# Lifetime of a floating surfactant layer

**Student:** I want to grow InGaAs on GaAs(001) with Bi floating on the surface. How many layers before I run out of Bi?

**Lecturer:** Fix a model first. Let $\theta_n$ be the Bi coverage after $n$ complete InGaAs layers, measured in monolayers, that is, Bi atoms per surface site. Each new layer passes a constant fraction $R$ of the Bi to the new surface, with $0<R<1$, and buries the rest. There is no resupply and no desorption. Then

$$\theta_{n+1}=R\,\theta_n \quad\Rightarrow\quad \theta_n=\theta_0R^n .$$

The surfactant does its job while $\theta_n\ge\theta_c$, with $0<\theta_c\le\theta_0$. Take logarithms and divide by the positive number $\ln(1/R)$:

$$n\le n^*=\frac{L}{\lambda},\qquad L=\ln\rho,\quad \rho=\frac{\theta_0}{\theta_c},\quad \lambda=\ln\frac1R .$$

For a model system, I assume $\theta_0=$ 0.5, $\theta_c=$ 0.1, $R=$ 0.98 and a layer thickness of 0.3 nm. This gives $n^*=$ 79.7.

**Student:** There is no such thing as a fraction of a completed layer.

**Lecturer:** So the number of complete layers is the integer part of $n^*$, here 79, or 23.7 nm of film. After that layer the coverage is 0.1014; after the next it would be 0.09932, below $\theta_c$. I keep the real number $n^*$ for scaling.

## What dimensional analysis gives

**Student:** Everything is dimensionless already. What is left for dimensional analysis?

**Lecturer:** Start from areal densities: initial Bi, necessary Bi and surface sites. Three densities form two independent ratios, $\theta_0$ and $\theta_c$, so dimensional analysis allows $n^*=f(\theta_0,\theta_c,R)$. The recursion is linear: multiply all coverages by one factor and it still holds. That removes one more variable and leaves $n^*=f(\rho,R)$.

Length and time enter afterwards. With layer thickness $d$ and growth rate $F$ in layers per unit time, the scales are $h^*=n^*d$ and $t^*=n^*/F$. If $R$ does not depend on $F$, faster growth shortens the time but leaves the thickness unchanged.

## Retention: $R$ near one and $R$ near zero

**Student:** I would skip the logarithm. I lose a share $\varepsilon=1-R$ per layer, so the lifetime must go as $1/\varepsilon$.

**Lecturer:** For small $\varepsilon$ it does. Expand

$$\lambda=-\ln(1-\varepsilon)=\varepsilon+\frac{\varepsilon^2}{2}+\frac{\varepsilon^3}{3}+\dots$$

and invert the series:

$$n^*=L\left(\frac1\varepsilon-\frac12-\frac{\varepsilon}{12}-\dots\right).$$

The leading correction is $-L/2$ layers, whatever the value of $\varepsilon$. Here is the comparison at fixed $\rho$, with three further assumed retentions:

| $R$ | $n^*$ | $L/\varepsilon$ | $L(1/\varepsilon-1/2)$ |
|---|---|---|---|
| 0.1 | 0.699 | 1.79 | 0.984 |
| 0.5 | 2.32 | 3.22 | 2.41 |
| 0.9 | 15.3 | 16.1 | 15.3 |
| 0.98 | 79.66 | 80.47 | 79.67 |

**Student:** In the first row your $n^*$ is below one, but $L/\varepsilon$ promises a full layer.

**Lecturer:** That is the small-$R$ regime. One layer survives if $R\theta_0\ge\theta_c$, so the crossover is $R_1=1/\rho$, here 0.200. Just around it, put $R=R_1(1+\delta)$. Then $\lambda=L-\ln(1+\delta)$ and

$$n^*=\frac{L}{L-\ln(1+\delta)}=1+\frac{\delta}{L}+\dots$$

Far below it, multiply $R$ by a fixed factor $b$. This replaces $\lambda$ by $\lambda-\ln b$, so

$$n^*=\frac L\lambda\left(1+\frac{\ln b}{\lambda}+\dots\right).$$

As $R\to0$, $\lambda$ grows without bound: $n^*$ tends to zero, and a fixed factor in $R$ changes it by an ever smaller share. Between the regimes lies $\lambda=1$, or $R=1/e=$ 0.368, where the coverage falls by a factor $e$ in one layer.

## Initial dose: small and large reserve

**Student:** Here is a simpler estimate. The first layer buries $\varepsilon\theta_0$. Divide the spare Bi, $\theta_0-\theta_c$, by that loss.

**Lecturer:** That gives 40 layers instead of 79.7. You held the loss at its first value, but layer $n+1$ buries $\varepsilon\theta_n$, which shrinks with the coverage. Your estimate belongs to a small reserve. Write $\rho=1+x$. For $x\ll1$,

$$n^*=\frac{1}{\lambda}\left(x-\frac{x^2}{2}+\dots\right),$$

while yours is $x/[(1+x)\varepsilon]$. The two agree to leading order when $x$ and $\varepsilon$ are both small.

For $x\gg1$,

$$n^*=\frac1\lambda\left(\ln x+\frac1x+\dots\right).$$

The expansion parameters $x$ and $1/x$ are equal at $x=1$, so the crossover from linear to logarithmic growth lies at $\rho=2$. The first complete layer needs $\rho\ge1/R$, here 1.02.

**Student:** Then I just put down more Bi.

**Lecturer:** Doubling the dose adds $\ln2/\lambda$ layers, here 34.3, whatever the dose was. Halving $\varepsilon$ changes $n^*$ to

$$L\left(\frac2\varepsilon-\frac12-\dots\right)=2n^*+\frac L2+\dots,$$

here 160 layers.

**Student:** But for small changes the dose might still be the better lever.

**Lecturer:** Compare relative sensitivities. Differentiating $\ln n^*=\ln L-\ln\lambda$ gives

$$\frac{\partial\ln n^*}{\partial\ln\rho}=\frac1L,\qquad
\frac{\partial\ln n^*}{\partial\ln\varepsilon}=-\frac{\varepsilon}{R\lambda}.$$

Their magnitudes here are 0.621 and 1.01, so a given small percentage change in $\varepsilon$ does more. They are equal at $L=R\lambda/\varepsilon=1-\varepsilon/2+\dots$. For $\varepsilon\to0$ that is $\rho=e$; below this ratio the dose is the stronger lever.

**Student:** My film has 200 layers. I can still solve for the dose.

**Lecturer:** You need $\theta_0=\theta_cR^{-n}$, which is 5.69 monolayers. Add one more assumption: the floating layer holds at most one monolayer. Then the lifetime cannot exceed $\ln(1/\theta_c)/\lambda$, here 114 layers, and no allowed initial dose covers your film. With the original dose you would need

$$1-R\le1-e^{-L/n}=\frac Ln-\frac{L^2}{2n^2}+\dots,$$

that is, a loss of at most 0.801 percent per layer.

## Desorption

**Student:** You have also forbidden desorption. If I grow slowly, that looks dangerous.

**Lecturer:** Relax that premise. Let Bi desorb at first order with rate constant $k$, and let each layer take a time $1/F$. One layer now multiplies the coverage by $Re^{-k/F}$, hence

$$n_k=\frac{L}{\lambda+k/F},\qquad t_k=\frac{n_k}{F}=\frac{L}{k+F\lambda}.$$

**Student:** But burial comes in steps. Why should $t_k$ be a smooth function?

**Lecturer:** It is the crossing time of the smooth curve $\theta_0R^{Ft}e^{-kt}$. The stepped coverage has the integer part of $Ft$ in the exponent of $R$. Since $R<1$, it never lies below the smooth curve, and the two meet at each completed layer. So $t_k$ is a safe lower estimate.

The two regimes are

$$n_k=\frac L\lambda\left(1-\frac{k}{F\lambda}+\dots\right)\quad(k\ll F\lambda),$$

$$t_k=\frac Lk\left(1-\frac{F\lambda}{k}+\dots\right)\quad(k\gg F\lambda).$$

Fast growth fixes the number of layers; slow growth fixes the time. The crossover is $F_\times=k/\lambda$, where $n_k=n^*/2$. With an assumed $k=$ 0.002 s⁻¹, $F_\times$ is 0.0990 layers per second. At a chosen growth rate of 0.5 layers per second, $n_k=$ 66.5 and $t_k=$ 133 s.

## Resupply

**Student:** Then leave the Bi shutter slightly open. Surely any trickle keeps the layer alive if I wait for a steady state?

**Lecturer:** A steady state exists, but it may lie below $\theta_c$. Set $k=0$ again and add $s$ monolayers of Bi at the end of each layer:

$$\theta_{n+1}=R\theta_n+s .$$

The fixed point is $\theta_\infty=s/(1-R)$. The distance from it shrinks by $R$ per layer, so

$$\theta_n=\theta_\infty+(\theta_0-\theta_\infty)R^n .$$

If $\theta_\infty\ge\theta_c$, every $\theta_n$ is a weighted mean of two numbers no smaller than $\theta_c$, and the lifetime is unlimited. The crossover supply is therefore

$$s_c=(1-R)\theta_c ,$$

here 0.00200 monolayers per layer. Below it, for $\theta_0>\theta_c$,

$$n_s=\frac1\lambda\ln\frac{\theta_0-\theta_\infty}{\theta_c-\theta_\infty}.$$

For a weak supply, expand in $\theta_\infty$:

$$n_s=n^*+\frac{\theta_\infty}{\lambda}\left(\frac1{\theta_c}-\frac1{\theta_0}\right)+\dots$$

Just below the crossover, put $s=s_c(1-\eta)$, so $\theta_\infty=\theta_c(1-\eta)$:

$$n_s=\frac1\lambda\left[\ln\frac1\eta+\ln(\rho-1)+\frac{\eta}{\rho-1}+\dots\right].$$

**Student:** So half of $s_c$ doubles my lifetime?

**Lecturer:** No. An assumed supply of 0.001 monolayers per layer is half of $s_c$, and it gives $n_s=$ 109, against 79.7 without supply. The weak-supply formula gives 99.5. The divergence at $s_c$ is logarithmic, so most of the gain comes close to the crossover. Your film of 200 layers is still out of reach at half of $s_c$; at $s_c$ it is covered.

The expansion for a weak supply keeps only the term linear in $\theta_\infty$, so it misses the logarithmic divergence at $s_c$. The plot compares it with the full $n_s$ as the supply $s/s_c$ varies, with $\theta_0=$ 0.5, $\theta_c=$ 0.1 and $R=$ 0.98 held fixed. The two curves start together at zero supply and then separate; the full result climbs steeply near the crossover and only there reaches the 200 layers of your film.

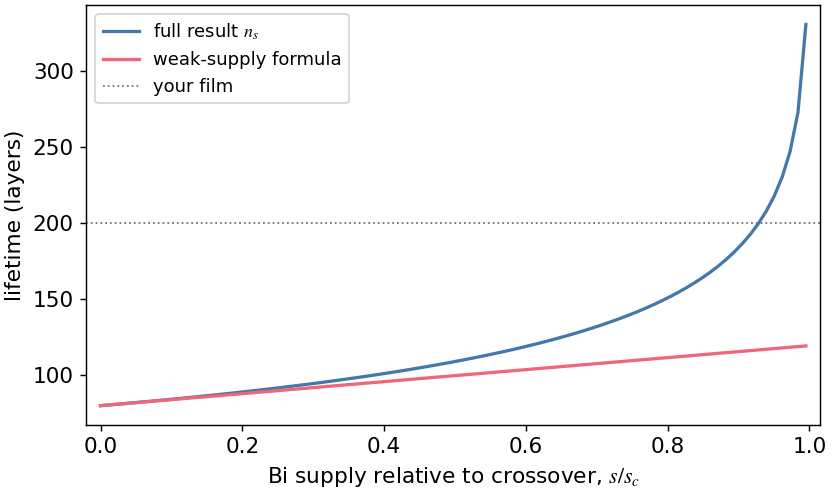

**Student:** Then give me the crossovers in one place.

**Lecturer:** For this model, each with the other parameters held at their stated values:

| Parameter | Crossover | Value | What changes there |
|---|---|---|---|
| $R$ | $1/\rho$ | 0.200 | first complete layer survives |
| $R$ | $1/e$ | 0.368 | coverage falls by $e$ per layer |
| $\rho$ | $1/R$ | 1.02 | first complete layer survives |
| $\rho$ | 2 | 2 | linear to logarithmic gain from dose |
| $F$ | $k/\lambda$ | 0.0990 s⁻¹ | desorption loss equals burial loss in the exponent |
| $s$ | $(1-R)\theta_c$ | 0.00200 | finite to unlimited lifetime |